# Acoustic-phonon mobility of the diamond two-dimensional hole gas

For holes in one parabolic subband with envelope $\zeta(z)\propto z\,e^{-bz/2}$, elastic scattering by acoustic phonons in equipartition gives

$$\mu=\frac{16\,e\hbar^3\rho v^2}{3\,b\,m_c m_d D^2 k_BT}.$$

If the holes' own charge provides the confinement and there is no depletion charge, then

$$b=\left(\frac{33\,m_z e^2 p}{8\,\epsilon\hbar^2}\right)^{1/3},\qquad \mu\propto p^{-1/3}\,T^{-1}.$$

This page derives both statements twice. Route 1 uses quantised phonons, a variational energy and the Boltzmann equation. Route 2 uses classical strain fluctuations, the virial theorem and the power dissipated by a drifting gas.

## Conventions

- The semiconductor fills $z>0$, with a hard wall at $z=0$. The in-plane position is $\mathbf r$.
- Hole energies are counted upward from the subband edge, and a hole carries charge $+e$. SI units are used, and $\epsilon=\epsilon_r\epsilon_0$.
- The in-plane energy is $E_{\mathbf k}=\hbar^2k_x^2/2m_x+\hbar^2k_y^2/2m_y$. The electric field $\mathcal E$ points along $x$.
- The conductivity mass is $m_c=m_x$, and the density-of-states mass is $m_d=\sqrt{m_xm_y}$. The mass for motion along $z$ is $m_z$.
- The subband has two spin states, and scattering conserves spin. Its density of states per spin and area is $m_d/2\pi\hbar^2$.
- $D$ is the deformation potential: a dilation $\Delta=\nabla\cdot\mathbf u$ shifts the hole energy by $D\Delta$. $\rho$ is the mass density and $v$ the longitudinal sound velocity.
- $f_0(E)$ is the Fermi function, and a prime on it means $d/dE$.

The normalised envelope is

$$\zeta(z)=\sqrt{b^3/2}\;z\,e^{-bz/2},\qquad \langle z\rangle=3/b .$$

## The model channel

The channel is hydrogen-terminated and holds 5 × 10¹² holes per cm² at 300 K. The material parameters below are assumed, so the computed values belong to this model and are not measured properties of diamond.

| Assumed parameter | Value |
|---|---|
| $m_c=m_d$ | 0.4 $m_e$ |
| $m_z$ | 0.6 $m_e$ |
| $\epsilon_r$ | 6 |
| $\rho$ | 3500 kg/m³ |
| $v$ | 18000 m/s |
| $D$ | 8 eV |

The formulas give $b=$ 1.70 nm⁻¹, a mean depth $3/b=$ 1.77 nm and a relaxation time of 1.68 ps. The table shows the mobility at three operating points.

| $p$ (cm⁻²) | $T$ (K) | $\mu$ (cm² V⁻¹ s⁻¹) |
|---|---|---|
| 5 × 10¹² | 300 | 7410 |
| 10¹³ | 300 | 5880 |
| 5 × 10¹² | 400 | 5560 |

Doubling the density multiplies the mobility by $2^{-1/3}=$ 0.794. The acoustic-phonon sheet resistance $1/(ep\mu)$ scales as $p^{-2/3}T$. At the first operating point it is 169 Ω per square.

The mobility $\mu$ is plotted against the hole density $p$ on logarithmic axes at 300 K and 400 K, with the assumed material parameters held fixed. Both curves are straight lines of slope $-1/3$. At every density the mobility at the higher temperature is 0.75 times that at the lower one, as the factor $T^{-1}$ requires.

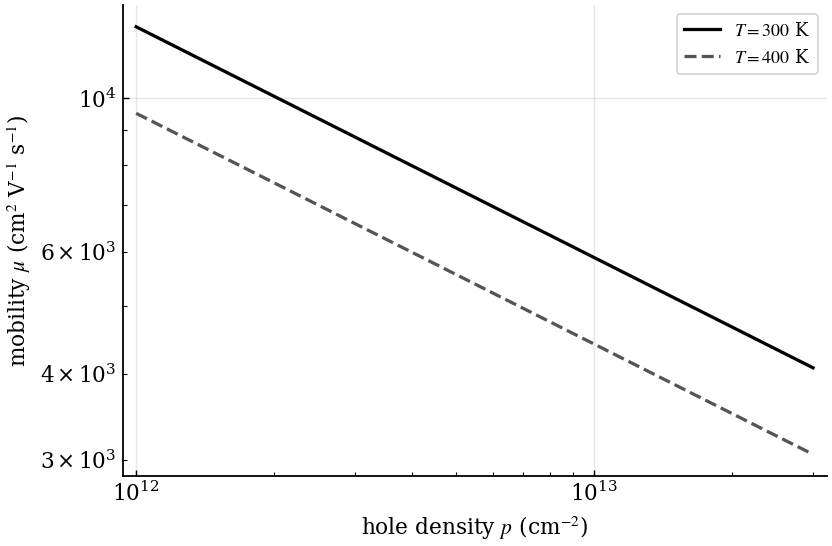

The ratio of the zero-temperature Fermi energy $\pi\hbar^2p/m_d$ to $k_BT$ is 1.16 at that point. Both derivations therefore keep the full Fermi function and take neither the degenerate nor the Maxwell limit.

## Route 1: golden rule and Boltzmann equation

### Step 1. Phonon matrix element

In a volume $V=AL$, a longitudinal mode with wavevector $\mathbf q=(\mathbf Q,q_z)$ has frequency $\omega=vq$ and occupation $n_q$. The squared matrix elements of $D\,\nabla\cdot\mathbf u$ between in-plane states $\mathbf k$ and $\mathbf k'=\mathbf k+\mathbf Q$ are

$$|M|^2=\frac{D^2\hbar q^2}{2\rho V\omega}\,|I(q_z)|^2\times\begin{cases}n_q&\text{absorption}\\ n_q+1&\text{emission}\end{cases}$$

with the form factor

$$I(q_z)=\int_0^\infty\zeta^2e^{iq_zz}\,dz .$$

Equipartition replaces both $n_q$ and $n_q+1$ by $k_BT/\hbar\omega$. Since $\omega=vq$, the factors of $q$ cancel. Elastic scattering gives absorption and emission the same energy condition, so their contributions add:

$$|M|^2_{\rm abs}+|M|^2_{\rm em}=\frac{D^2k_BT}{\rho v^2V}\,|I(q_z)|^2 .$$

### Step 2. Sum over the perpendicular wavevector

The envelope density is $\zeta^2=(b^3/2)z^2e^{-bz}$. Its Fourier integral is

$$I(q_z)=\frac{b^3}{(b-iq_z)^3},\qquad |I|^2=\frac{b^6}{(b^2+q_z^2)^3}.$$

The wall removes conservation of $q_z$, so every $q_z$ contributes to a given in-plane transition. The sum becomes $L\int dq_z/2\pi$, and

$$\int_{-\infty}^{\infty}\frac{dq_z}{2\pi}\frac{b^6}{(b^2+q_z^2)^3}=\frac{b^6}{2\pi}\cdot\frac{3\pi}{8b^5}=\frac{3b}{16}.$$

It is convenient to define

$$W=\frac{D^2k_BT}{\rho v^2}\,\frac{3b}{16}.$$

The transition rate is then

$$S(\mathbf k,\mathbf k')=\frac{2\pi}{\hbar}\,\frac WA\,\delta(E_{\mathbf k'}-E_{\mathbf k}).$$

Apart from energy conservation, this rate does not depend on the directions of $\mathbf k$ and $\mathbf k'$.

### Step 3. Relaxation time

Summing over final states of the same spin gives

$$\frac1\tau=\frac{2\pi}{\hbar}\,W\,\frac{m_d}{2\pi\hbar^2}=\frac{m_dW}{\hbar^3}.$$

The density of states is constant within the subband, so $\tau$ does not depend on energy.

### Step 4. Boltzmann equation

Write the occupation as $f_0+g$, with $g$ of first order in $\mathcal E$. In equipartition, forward and backward transitions have equal rates. The Pauli factors then reduce to $f(1-f')-f'(1-f)=f-f'$, where $f$ and $f'$ here denote the occupations of the two states. The steady equation is

$$e\mathcal E\,v_x f_0'(E)=-\frac{g_{\mathbf k}}\tau+\sum_{\mathbf k'}S(\mathbf k',\mathbf k)\,g_{\mathbf k'},\qquad v_x=\frac{\hbar k_x}{m_x}.$$

Try $g=-e\mathcal E\tau v_xf_0'$. This function is odd in $\mathbf k$, while $S$ weights $\mathbf k'$ and $-\mathbf k'$ equally. The last sum vanishes, and the trial solution satisfies the equation.

The current density is

$$j=2e\int\frac{d^2k}{(2\pi)^2}\,v_xg=2e^2\mathcal E\tau\int\frac{d^2k}{(2\pi)^2}\,v_x^2(-f_0').$$

Because $v_xf_0'=\hbar^{-1}\partial f_0/\partial k_x$, integration by parts moves the derivative onto $v_x$, where it gives $\hbar/m_x$. The remaining integral is the hole density:

$$j=\frac{e^2p\tau}{m_c}\,\mathcal E .$$

Comparison with $j=ep\mu\mathcal E$ gives $\mu=e\tau/m_c$. Inserting $\tau$ and $W$ yields

$$\mu=\frac{e\hbar^3}{m_cm_dW}=\frac{16\,e\hbar^3\rho v^2}{3\,b\,m_cm_dD^2k_BT}.$$

### Step 5. Confinement from minimum energy

The kinetic energy per hole along $z$ is

$$K=\frac{\hbar^2}{2m_z}\int_0^\infty\left(\frac{d\zeta}{dz}\right)^2dz=\frac{\hbar^2b^2}{8m_z}.$$

The compensating negative charge lies outside the semiconductor, and the field vanishes deep inside it. By Gauss's law, the field magnitude at depth $z$ is set by the holes beyond $z$:

$$\mathcal F(z)=\frac{ep}{\epsilon}\,\Sigma(z),\qquad \Sigma(z)=\int_z^\infty\zeta^2dz'=e^{-bz}\left(1+bz+\tfrac12b^2z^2\right).$$

The field energy in the semiconductor, divided by $p$, is

$$U_H=\frac1p\int_0^\infty\frac{\epsilon\mathcal F^2}2\,dz=\frac{e^2p}{2\epsilon}\int_0^\infty\Sigma^2dz=\frac{33\,e^2p}{32\,\epsilon b}.$$

The field energy between the surface and the external charge does not depend on $b$. Minimising $K+U_H$ at fixed $p$ therefore requires

$$\frac{\hbar^2b}{4m_z}=\frac{33\,e^2p}{32\,\epsilon b^2}\quad\Longrightarrow\quad b^3=\frac{33\,m_ze^2p}{8\,\epsilon\hbar^2}.$$

The second derivative of $K+U_H$ is positive for $b>0$, so this is the minimum. It contains no temperature. With the material parameters fixed, $\mu\propto1/(bT)\propto p^{-1/3}T^{-1}$.

## Route 2: thermal strain and dissipated power

### Step 1. Strain as a classical random field

For a longitudinal displacement, the elastic energy is $\tfrac12\rho v^2\int\Delta^2\,d^3r$. Expand $\Delta=\sum_{\mathbf q}\Delta_{\mathbf q}e^{i\mathbf q\cdot\mathbf R}$, where $\mathbf R=(\mathbf r,z)$. A pair $\pm\mathbf q$ then has energy $\rho v^2V|\Delta_{\mathbf q}|^2$.

The real and imaginary parts of $\Delta_{\mathbf q}$ are two quadratic degrees of freedom. Each holds $k_BT/2$ on average, so

$$\langle|\Delta_{\mathbf q}|^2\rangle=\frac{k_BT}{\rho v^2V},\qquad \langle\Delta(\mathbf R)\Delta(\mathbf R')\rangle=\frac{k_BT}{\rho v^2}\,\delta^3(\mathbf R-\mathbf R').$$

The thermal strain has no spatial correlation between different points in this continuum model.

### Step 2. Potential felt by the subband

A hole averages the energy shift over its envelope:

$$V(\mathbf r)=D\int_0^\infty\zeta^2(z)\,\Delta(\mathbf r,z)\,dz .$$

The delta function in $z$ leaves the integral of the fourth power of the envelope:

$$\langle V(\mathbf r)V(\mathbf r')\rangle=W\,\delta^2(\mathbf r-\mathbf r'),\qquad W=\frac{D^2k_BT}{\rho v^2}\int_0^\infty\zeta^4dz .$$

Direct integration gives

$$\int_0^\infty\zeta^4dz=\frac{b^6}{4}\cdot\frac{4!}{(2b)^5}=\frac{3b}{16}.$$

The in-plane Fourier components obey $\langle|V_{\mathbf Q}|^2\rangle=W/A$.

### Step 3. Drag as dissipated power

Let the gas drift rigidly with velocity $u$ along $x$. In its own frame the gas has the distribution $f_0$, and the static strain potential becomes $V(x+ut,y)$. The potential does work on the gas at the rate per area

$$P=\frac1A\int n\,\frac{\partial V}{\partial t}\,d^2r=\frac uA\int n\,\frac{\partial V}{\partial x}\,d^2r .$$

The force density on the gas is $-n\,\partial V/\partial x$. The drag per area therefore has magnitude $P/u$ and opposes the drift. In steady state it balances the electric force:

$$ep\mathcal E=P/u .$$

### Step 4. Linear response of the gas

The component $\mathbf Q$ of the moving potential oscillates as $e^{-i\Omega t}$ with $\Omega=-Q_xu$. It induces a density component $\chi(\mathbf Q,\Omega)V_{\mathbf Q}$, where

$$\chi=\frac2A\sum_{\mathbf k}\frac{f_0(E_{\mathbf k})-f_0(E_{\mathbf k+\mathbf Q})}{\hbar\Omega+E_{\mathbf k}-E_{\mathbf k+\mathbf Q}+i0^+}.$$

The contributions of ${\rm Re}\,\chi$ cancel between $\mathbf Q$ and $-\mathbf Q$. The power is

$$P=-\sum_{\mathbf Q}\langle|V_{\mathbf Q}|^2\rangle\,\Omega\,{\rm Im}\,\chi(\mathbf Q,\Omega).$$

To first order in $\Omega$, the difference of Fermi functions is $-\hbar\Omega f_0'$, and

$$-{\rm Im}\,\chi=2\pi\hbar\Omega\int\frac{d^2k}{(2\pi)^2}(-f_0')\,\delta(E_{\mathbf k+\mathbf Q}-E_{\mathbf k}).$$

Hence

$$P=2\pi\hbar Wu^2\int\frac{d^2Q}{(2\pi)^2}Q_x^2\int\frac{d^2k}{(2\pi)^2}(-f_0')\,\delta(E_{\mathbf k+\mathbf Q}-E_{\mathbf k}).$$

### Step 5. The wavevector integrals

Scale both wavevectors by $k_i=\sqrt{m_i/m_d}\,\kappa_i$ and $Q_i=\sqrt{m_i/m_d}\,s_i$. The area elements do not change, because $m_xm_y=m_d^2$. The energy becomes $\hbar^2\kappa^2/2m_d$, and $Q_x^2=(m_x/m_d)s_x^2$.

The delta function fixes the component of $\boldsymbol\kappa$ along $\mathbf s$ at $-s/2$ and contributes a factor $m_d/\hbar^2s$. The angular integral of $s_x^2$ contributes $\pi s^2$. With $\kappa_\perp$ the component normal to $\mathbf s$,

$$P=2\pi\hbar Wu^2\,\frac{m_x}{m_d}\,\frac{1}{(2\pi)^4}\,\frac{\pi m_d}{\hbar^2}\,J,$$

$$J=\int_0^\infty s^2ds\int_{-\infty}^\infty d\kappa_\perp\left[-f_0'\!\left(\frac{\hbar^2(\kappa_\perp^2+s^2/4)}{2m_d}\right)\right].$$

Set $s/2=\lambda\sin\theta$ and $\kappa_\perp=\lambda\cos\theta$, with $0<\theta<\pi$. Then

$$J=8\cdot\frac\pi2\int_0^\infty\lambda^3(-f_0')\,d\lambda=\frac{8\pi m_d^2}{\hbar^4}\int_0^\infty E(-f_0')\,dE .$$

Integration by parts turns the last integral into $\int f_0\,dE$. The density is $p=(m_d/\pi\hbar^2)\int f_0\,dE$, so $J=8\pi^2m_dp/\hbar^2$. The powers of $\pi$ cancel, leaving

$$P=\frac{m_xm_dWp\,u^2}{\hbar^3}.$$

The force balance $ep\mathcal E=P/u$ now gives

$$\mu=\frac u{\mathcal E}=\frac{e\hbar^3}{m_cm_dW}=\frac{16\,e\hbar^3\rho v^2}{3\,b\,m_cm_dD^2k_BT}.$$

### Step 6. Confinement from the virial theorem

Let $\phi(z)$ be the self-consistent potential energy of a hole. Its slope is the inward force, $d\phi/dz=e^2p\,\Sigma(z)/\epsilon$. In a bound stationary state $\langle zp_z+p_zz\rangle$ is constant in time, which gives

$$K=\frac{1}{2}\left\langle z\,\frac{d\phi}{dz}\right\rangle .$$

The hard wall adds no term, because its force acts at $z=0$. Imposing this relation on the envelope fixes its one free parameter. The average on the right is

$$\frac{e^2p}{\epsilon}\int_0^\infty z\,\zeta^2\,\Sigma\,dz=\frac{33\,e^2p}{32\,\epsilon b}.$$

With $K=\hbar^2b^2/8m_z$, the condition reads

$$\frac{\hbar^2b^2}{8m_z}=\frac{33\,e^2p}{64\,\epsilon b}\quad\Longrightarrow\quad b^3=\frac{33\,m_ze^2p}{8\,\epsilon\hbar^2}.$$

Thus $b\propto p^{1/3}$, and again $\mu\propto p^{-1/3}T^{-1}$.

## What each route assumes

### Premises of both routes

- **Subband.** One parabolic subband is occupied, and scattering stays within it. The envelope has the stated one-parameter form and vanishes at a hard wall.
- **Electrostatics.** The holes interact through their mean field, without exchange or correlation. There is no depletion charge. A fixed depletion charge would add a density-independent part to the confining field and break the pure $p^{1/3}$ law for $b$.
- **Coupling.** One scalar constant $D$ describes the coupling to longitudinal strain. The holes do not screen it.
- **Lattice.** The strain is that of an infinite isotropic continuum, so the surface does not alter the modes.
- **Scaling.** $D$, $\rho$, $v$, $\epsilon$ and the masses do not depend on $p$ or $T$.
- **Scattering.** Acoustic phonons are the sole source of momentum loss. They scatter elastically and obey equipartition.

The last premise can be examined within the model. The form factor spreads $q_z$ over a range set by $b$. A phonon with $q=b$ has $\hbar vb/k_BT=$ 0.778, which is larger than one half. Elasticity and equipartition are therefore imposed here and do not follow from a small phonon energy.

For the amplitude of this mode, put $x=\hbar vb/k_BT$. The ratio of $2n_q+1$ to its equipartition value $2/x$ is $(x/2)\coth(x/2)$, which equals 1.050.

### Premises of route 1

Route 1 treats the phonons as quanta and the scattering by the golden rule. It assumes that successive collisions are independent, so that the Boltzmann equation applies, and it keeps terms linear in the field. In the model $\hbar/\tau$ is 0.391 meV, against $k_BT=$ 25.9 meV. The shape of the disturbed distribution is not assumed but obtained from the equation. The confinement parameter comes from minimising the total energy within the trial family.

### Premises of route 2

Route 2 treats the strain as a classical field that stays frozen while holes scatter. It uses the second moment of this field and the linear response of a free hole gas. It also assumes that the gas drifts as a rigidly shifted Fermi distribution. The confinement parameter comes from imposing the virial theorem on the trial envelope.

Route 1 justifies the rigid shift for this problem. Its solution $g=-e\mathcal E\tau v_xf_0'$ is the first-order change of $f_0$ when every $k_x$ is displaced by $e\mathcal E\tau/\hbar$. The displacement is common to all holes because $\tau$ does not depend on energy. The corresponding drift velocity is $e\tau\mathcal E/m_c$, the velocity found from the force balance.